\section*{Reciprocal-space long-range action in a periodic cell}

\subsection*{1. A wrong attempt}

This attempt ends in a \textbf{wrong} action, Eq.~\eqref{eq:wrong}. The premises and Eqs.~\eqref{eq:V}--\eqref{eq:form} are correct and are reused later; the false step follows them.

\paragraph{Model.}
Distinguishable particles of charge $z_ie$ and mass $m_i$ move in a periodic cube of side $L$ and volume $\Omega=L^3$, in a medium of dielectric constant $\epsilon$. Species $a$ has $N_a$ members. Put $C=e^2/(4\pi\epsilon\epsilon_0)$, $Q=\sum_i z_i$ and $Z_2=\sum_i z_i^2$. Wave vectors are $\mathbf k=2\pi\mathbf n/L$, with $\mathbf n$ a triple of integers. A uniform background cancels the $k=0$ component of each charge, so that
\begin{equation}
V=C\Big[\sum_{i<j}z_iz_j\,\psi(\mathbf r_{ij})+\frac{\xi}{2}Z_2\Big],\qquad
\psi(\mathbf r)=\frac1\Omega\sum_{\mathbf k\ne0}\frac{4\pi}{k^2}e^{i\mathbf k\cdot\mathbf r},
\label{eq:V}
\end{equation}
where $\xi=\lim_{r\to0}[\psi(\mathbf r)-1/r]$ is the Madelung term of a charge with its images and background.

\paragraph{Ewald split.}
For any $\alpha>0$,
\begin{equation}
\psi(\mathbf r)=\psi_{\rm sr}(\mathbf r)+\frac1\Omega\sum_{\mathbf k\ne0}\phi_k\,e^{i\mathbf k\cdot\mathbf r}-\frac{\pi}{\alpha^2\Omega},\qquad
\phi_k=\frac{4\pi}{k^2}e^{-k^2/4\alpha^2},
\label{eq:split}
\end{equation}
with $\psi_{\rm sr}=\sum_{\mathbf n}\mathrm{erfc}(\alpha d_{\mathbf n})/d_{\mathbf n}$ and $d_{\mathbf n}=|\mathbf r+\mathbf nL|$. The last term removes the cell mean of $\psi_{\rm sr}$. Subtracting $1/r$ and letting $r\to0$ gives
\begin{equation}
\frac1\Omega\sum_{\mathbf k\ne0}\phi_k=\xi+\frac{2\alpha}{\sqrt\pi}+\frac{\pi}{\alpha^2\Omega}-J(\alpha),\qquad
J(\alpha)=\sum_{\mathbf n\ne0}\frac{\mathrm{erfc}(\alpha|\mathbf n|L)}{|\mathbf n|L}.
\label{eq:sumrule}
\end{equation}
Introduce the species densities $\rho^a_{\mathbf k}=\sum_{i\in a}e^{i\mathbf k\cdot\mathbf r_i}$. Complete the pair sum with its $i=j$ terms, subtract them again with Eq.~\eqref{eq:sumrule}, and use $\sum_{i<j}z_iz_j=(Q^2-Z_2)/2$:
\begin{equation}
\frac VC=\sum_{i<j}z_iz_j\,\psi_{\rm sr}(\mathbf r_{ij})+\frac1{2\Omega}\sum_{\mathbf k\ne0}\phi_k\Big|\sum_a z_a\rho^a_{\mathbf k}\Big|^2+K_0,
\label{eq:classical}
\end{equation}
\begin{equation}
K_0=Z_2\Big[-\frac{\alpha}{\sqrt\pi}+\frac{J(\alpha)}2\Big]-\frac{\pi Q^2}{2\alpha^2\Omega}.
\label{eq:K0}
\end{equation}

\paragraph{Bridge average.}
The time step $\tau=\beta/M$, with $\beta=1/k_BT$ and $M$ links, is an inverse energy. The potential action $U$ of a link is defined by $\rho=\rho_0e^{-U}$, with $\rho$ the density matrix and $\rho_0$ its free value. By the Feynman--Kac formula, $e^{-U}$ is the mean of $\exp(-\int_0^\tau V\,dt)$ over free Brownian bridges. We take diagonal links, on which each bridge returns to its start, and work to first order in $C$. Then $U=\int_0^\tau\langle V\rangle\,dt$.

Two different particles have independent bridges. Their relative coordinate has the free kernel $\propto\exp[-(\mathbf r-\mathbf r')^2/4\lambda t]$, where $\lambda=\lambda_{ij}=\hbar^2/2\mu_{ij}$ and $\mu_{ij}$ is the reduced mass. Multiply the kernels for $t=s\tau$ and $\tau-t$: each Cartesian component is Gaussian about its starting value, with variance $2b$, where $b=\lambda\tau s(1-s)$. Hence $\langle e^{i\mathbf k\cdot\mathbf r(t)}\rangle=e^{i\mathbf k\cdot\mathbf r}e^{-bk^2}$, and a Fourier component $v_k$ of a pair potential gives the pair action
\begin{equation}
u_k=\tau v_kF(k),\qquad
F(k)=\int_0^1e^{-\lambda k^2\tau s(1-s)}\,ds=\frac{D(x)}{x},\qquad x^2=\frac{\lambda k^2\tau}{4}.
\label{eq:F}
\end{equation}
Here $D(x)=e^{-x^2}\int_0^xe^{y^2}dy$ is the Dawson function; the last form follows from $s=(1+y/x)/2$. Expanding the exponential gives
\begin{equation}
F=1-\frac{\lambda k^2\tau}{6}+\frac{(\lambda k^2\tau)^2}{60}-\dots,\qquad 0<1-F<\frac{\lambda k^2\tau}{6}\quad(k\ne0),
\label{eq:series}
\end{equation}
where the bound follows from $0<1-e^{-y}<y$ for $y>0$.

\paragraph{Assembly.}
The function $\mathrm{erf}(r/2\sqrt b)/r$ has the transform $4\pi e^{-bk^2}/k^2$. The bridge average of $\psi_{\rm sr}$ is therefore
\begin{equation}
w_{ij}(\mathbf r)=\int_0^1ds\sum_{\mathbf n}\frac{\mathrm{erf}(d_{\mathbf n}/2\sqrt b)-\mathrm{erf}(\alpha_sd_{\mathbf n})}{d_{\mathbf n}},\qquad
\frac1{4\alpha_s^2}=\frac1{4\alpha^2}+b.
\label{eq:w}
\end{equation}
Collect the short-range and long-range pair terms in
\begin{equation}
S_r=\sum_{i<j}z_iz_j\,w_{ij}(\mathbf r_{ij}),\qquad
S_k=\frac1{2\Omega}\sum_{\mathbf k\ne0}\phi_k\sum_{a,b}z_az_b\,F_{ab}(k)\,\rho^a_{\mathbf k}\rho^b_{-\mathbf k}.
\label{eq:S}
\end{equation}
In $F_{aa}$ stands $\lambda_{aa}=\hbar^2/m_a$, the value for two different particles of species $a$. The $i=j$ terms in $S_k$ do not depend on positions, so
\begin{equation}
U=\tau C\,(S_r+S_k+K),
\label{eq:form}
\end{equation}
with $K$ independent of positions.

\paragraph{The false step.}
The constant $K_0$ contains no coordinate, so the bridges seem to have nothing to act on. Carry it over:
\begin{equation}
K=K_0\qquad\textbf{(wrong)}.
\label{eq:fault}
\end{equation}
The answer of the attempt is
\begin{equation}
U_{\rm w}=\tau C\Big\{S_r+S_k+Z_2\Big[-\frac{\alpha}{\sqrt\pi}+\frac{J(\alpha)}2\Big]-\frac{\pi Q^2}{2\alpha^2\Omega}\Big\}\qquad\textbf{(wrong)}.
\label{eq:wrong}
\end{equation}

\subsection*{2. The symptom}

Put a single particle with $z=\pm1$ in the cell. By Eq.~\eqref{eq:V}, $V=C\xi/2$ on every path, so $U/\tau=C\xi/2$ for any mass, time step and $\alpha$.

In Eq.~\eqref{eq:wrong} this case has $S_r=0$ and $|\rho_{\mathbf k}|^2=1$. Subtracting Eq.~\eqref{eq:classical} gives
\begin{equation}
\frac{U_{\rm w}}{\tau}=\frac C2\big[\xi-\Delta(\lambda_{aa})\big],\qquad
\Delta(\lambda)=\frac1\Omega\sum_{\mathbf k\ne0}\phi_k\,[1-F(k)].
\label{eq:symptom}
\end{equation}
Each term of $\Delta$ is positive and increases with $\alpha$ and with $\lambda\tau$. The wrong action thus depends on the splitting parameter, which $V$ does not contain.

\paragraph{Setting.}
Take an electron--hole plasma in a cubic Si model cell with $L=30$~nm, $N_e=N_h=32$, $z_e=-1$, $z_h=+1$, $T=300$~K and $M=8$. The static dielectric constant is $\epsilon=11.7$ (compiled value, Ioffe Institute). The carriers are treated as distinguishable, with assumed isotropic masses $m_e=0.3\,m_0$ and $m_h=0.5\,m_0$, where $m_0$ is the free-electron mass. All results below are those of this model.

These inputs give $C=0.123$~eV\,nm, $\tau=4.84$~eV$^{-1}$, $\lambda_{ee}\tau=1.23$~nm$^2$ and $\lambda_{hh}\tau=0.737$~nm$^2$. Equation~\eqref{eq:sumrule} gives $\xi L=-2.8373$. For one electron alone in this cell:

\begin{center}
\begin{tabular}{ccc}
\hline
$\alpha L$ & $U_{\rm w}/\tau$ (meV) & $U/\tau$ (meV)\\
\hline
$6$ & $-6.035$ & $-5.820$\\
$8$ & $-6.327$ & $-5.820$\\
$12$ & $-7.445$ & $-5.820$\\
\hline
\end{tabular}
\end{center}

Equation~\eqref{eq:symptom} holds for the complete sums, so raising the cutoffs does not remove the drift.

\subsection*{3. The faulty line}

The faulty line is Eq.~\eqref{eq:fault}. The constant $K_0$ contains the subtraction of the $i=j$ terms that were added to form $|\sum_az_a\rho^a_{\mathbf k}|^2$, each with the weight $\phi_k$. In $S_k$ the same terms carry the weight $\phi_kF_{aa}(k)$, as though a particle and itself followed two independent bridges. The attempt adds damped terms and subtracts undamped ones.

The subtraction has to match what was added. Since $F_{aa}$ depends on $\tau$, so do the self term and the $k=0$ term that come out of Eq.~\eqref{eq:sumrule}.

\subsection*{4. The mended derivation}

Average Eq.~\eqref{eq:V} pair by pair, using Eq.~\eqref{eq:split}, before introducing densities. The pair background $-\pi/\alpha^2\Omega$ and the Madelung term are constants and pass through unchanged. Now add and subtract the $i=j$ terms of $S_k$:
\begin{equation}
K=-\frac12\sum_aN_az_a^2\,\frac1\Omega\sum_{\mathbf k\ne0}\phi_kF_{aa}(k)-\frac{\pi(Q^2-Z_2)}{2\alpha^2\Omega}+\frac\xi2Z_2.
\label{eq:Kdef}
\end{equation}

At fixed $s$, the product $\phi_ke^{-bk^2}$ is $\phi_k$ with $\alpha$ replaced by $\alpha_s$. Equation~\eqref{eq:sumrule} holds for any splitting parameter, so apply it at $\alpha_s$ and integrate over $s$. Put $g_a=\alpha\sqrt{\lambda_{aa}\tau}$ and $y=2s-1$. The self term becomes
\begin{equation}
\int_0^1\frac{2\alpha_s}{\sqrt\pi}\,ds=\frac{2\alpha}{\sqrt\pi}\int_0^1\frac{dy}{\sqrt{1+g_a^2(1-y^2)}}=\frac{2\alpha}{\sqrt\pi}\,\frac{\arctan g_a}{g_a}.
\label{eq:self}
\end{equation}
With $\int_0^1b\,ds=\lambda_{aa}\tau/6$, the $k=0$ term becomes
\begin{equation}
\int_0^1\frac{\pi}{\alpha_s^2\Omega}\,ds=\frac{\pi}{\alpha^2\Omega}+\frac{2\pi\lambda_{aa}\tau}{3\Omega}.
\label{eq:bg}
\end{equation}
Write $\bar J_a=\int_0^1J(\alpha_s)\,ds$ for the image term and insert all three in Eq.~\eqref{eq:Kdef}. The terms in $\xi$ cancel, as do those in $Z_2/\alpha^2\Omega$. The correct first-order diagonal action is
\begin{equation}
U=\tau C\Big\{S_r+S_k+\sum_aN_az_a^2\Big[-\frac{\alpha}{\sqrt\pi}\frac{\arctan g_a}{g_a}-\frac{\pi\lambda_{aa}\tau}{3\Omega}+\frac{\bar J_a}2\Big]-\frac{\pi Q^2}{2\alpha^2\Omega}\Big\}.
\label{eq:right}
\end{equation}
It is the bridge average of Eq.~\eqref{eq:V} and hence independent of $\alpha$. For one particle it returns $\tau C\xi/2$, and $K\to K_0$ as $\tau\to0$. Neutrality removes the term in $Q^2$. It leaves the $\tau$-dependent $k=0$ term, to which all species contribute with the same sign.

\paragraph{Primitive long-range part.}
Setting $F=1$ in the long-range pair terms means setting it both in $S_k$ and in Eq.~\eqref{eq:Kdef}, which then reduces to $K_0$. The classical constant therefore belongs with the undamped reciprocal sum.

By Eq.~\eqref{eq:series}, this replacement changes each mode with $k\le k_c$ by less than the fraction $\lambda k_c^2\tau/6$ of its primitive value $\tau v_k$. For a reciprocal sum cut off at $k_c$, a sufficient condition for the primitive treatment is thus
\begin{equation}
\lambda_{ij}k_c^2\tau\ll1\quad\text{for all pairs}.
\label{eq:crit}
\end{equation}
Whether or not this holds, $|\cos\mathbf k\cdot\mathbf r|\le1$ bounds the change in the action of one pair by $\tau C|z_iz_j|\Delta(\lambda_{ij})$.

\subsection*{5. Size of the error}

Equation~\eqref{eq:Kdef} gives, for every configuration,
\begin{equation}
\delta U=U_{\rm w}-U=-\frac{\tau C}{2}\sum_aN_az_a^2\,\Delta(\lambda_{aa})<0.
\label{eq:dU}
\end{equation}
This is of first order in $C$, so terms of higher order in $C$ cannot cancel it identically. From Eqs.~\eqref{eq:sumrule}, \eqref{eq:self} and \eqref{eq:bg},
\begin{equation}
\Delta(\lambda_{aa})=\frac{2\alpha}{\sqrt\pi}\Big(1-\frac{\arctan g_a}{g_a}\Big)-\frac{2\pi\lambda_{aa}\tau}{3\Omega}+\bar J_a-J(\alpha).
\label{eq:Delta}
\end{equation}
The function $J$ is positive and decreasing, and $\alpha/\sqrt{1+g_a^2}\le\alpha_s\le\alpha$. Hence $0\le\bar J_a-J(\alpha)\le J(\alpha/\sqrt{1+g_a^2})$. For the values of $\alpha L$ used here this bound is below a millionth of $\Delta$, and the image terms are dropped from now on.

\paragraph{Thermodynamics.}
Define the action of a link between different configurations as the mean of the two diagonal values at its ends. Each of the $M$ links then carries the same error $\delta U$, and the partition function $\mathcal Z$ is multiplied by $e^{-M\delta U}$. At fixed $N_a$, $L$, $\tau$ and $\alpha$ this factor cancels from Metropolis ratios and from normalised distributions of positions. Pair correlations therefore do not reveal the mistake.

The free energy $A=-\beta^{-1}\ln\mathcal Z$ shifts by $\delta U/\tau$:
\begin{equation}
\delta A=\underbrace{-\frac{C\alpha}{\sqrt\pi}\sum_aN_az_a^2\Big(1-\frac{\arctan g_a}{g_a}\Big)}_{\delta A_{\rm self}}
+\underbrace{\frac{\pi C\tau}{3\Omega}\sum_aN_az_a^2\lambda_{aa}}_{\delta A_0}.
\label{eq:dA}
\end{equation}
The energy $E=-\partial\ln\mathcal Z/\partial\beta$, taken at fixed $M$, $L$ and $\alpha$, shifts by $\partial\,\delta U/\partial\tau$. Since $g_a\propto\sqrt\tau$,
\begin{equation}
\delta E=-\frac{C\alpha}{\sqrt\pi}\sum_aN_az_a^2\Big[1-\frac{\arctan g_a}{2g_a}-\frac1{2(1+g_a^2)}\Big]+2\,\delta A_0.
\label{eq:dE}
\end{equation}
To leading order in $g_a^2$,
\begin{equation}
\delta E\simeq2\,\delta A\simeq-\frac{2C\tau}{3}\Big(\frac{\alpha^3}{\sqrt\pi}-\frac\pi\Omega\Big)\sum_aN_az_a^2\lambda_{aa}.
\label{eq:small}
\end{equation}
The mistake adds a time-step error linear in $\tau$, whose self part grows as $\alpha^3$.

\paragraph{Numbers.}
For the neutral plasma of Section 2, with $N=N_e+N_h$, the errors per carrier in meV are:

\begin{center}
\begin{tabular}{ccccccc}
\hline
$\alpha L$ & $g_e$ & $g_h$ & $\delta A_{\rm self}/N$ & $\delta A_0/N$ & $\delta A/N$ & $\delta E/N$\\
\hline
$6$ & $0.222$ & $0.172$ & $-0.1775$ & $0.0047$ & $-0.1728$ & $-0.341$\\
$8$ & $0.296$ & $0.229$ & $-0.4130$ & $0.0047$ & $-0.4083$ & $-0.799$\\
$12$ & $0.443$ & $0.343$ & $-1.3256$ & $0.0047$ & $-1.3209$ & $-2.526$\\
\hline
\end{tabular}
\end{center}

The energy of the whole cell is too low by $21.8$~meV at $\alpha L=6$ and by $162$~meV at $\alpha L=12$. Per carrier, these errors are $5.9$\% and $43$\% of the Madelung energy $C\xi/2$.

Equations~\eqref{eq:dA} and \eqref{eq:dE} give the errors per carrier that are plotted against $\alpha L$ for this plasma, at fixed $L=30$~nm, $T=300$~K and $M=8$. Both are negative and grow steeply in magnitude with a parameter on which the correct action does not depend, and the energy error is nearly twice the free-energy error. The leading-order form, Eq.~\eqref{eq:small}, follows them at small $\alpha L$ and overestimates their size as $g_a$ grows.

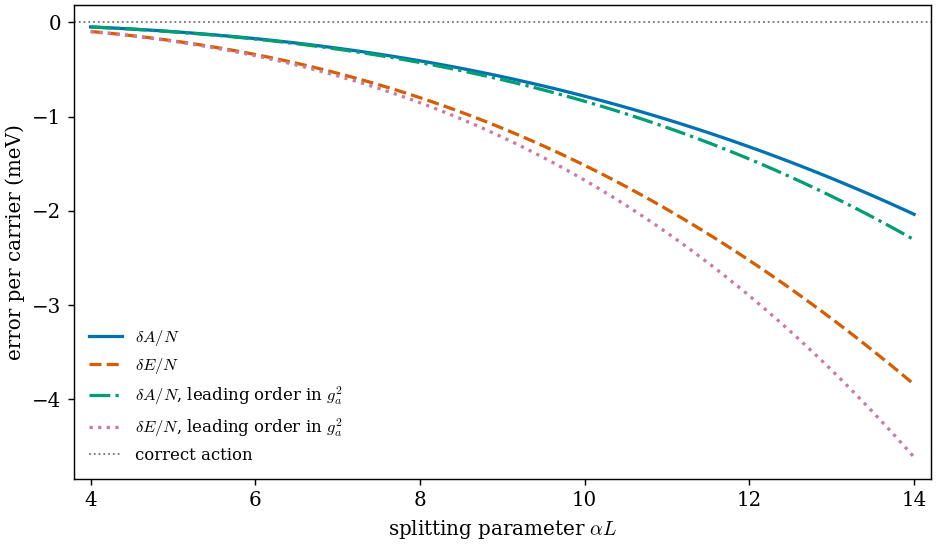

With $\alpha L=6$ and the cutoff $k_c=6\,\alpha$, electron pairs have $\lambda_{ee}k_c^2\tau=1.77$ and $F(k_c)=0.751$, so condition~\eqref{eq:crit} is not met. They have the largest $\lambda$ of all pairs, so a consistent primitive treatment changes the action of any pair by at most $\tau C\Delta(\lambda_{ee})=0.0021$.

\paragraph{A partial repair.}
The self term is the larger error in each row of the table. Correcting it while still omitting the $\tau$-dependent $k=0$ term leaves $\delta A_0$, which does not depend on $\alpha$. Such an action passes a scan over $\alpha$, yet makes the energy of the cell too high by $2\,\delta A_0=0.600$~meV. The one-particle test detects it: $U/\tau$ then exceeds $C\xi/2$ by $\pi C\lambda_{aa}\tau/3\Omega$, which is $0.0059$~meV for the electron.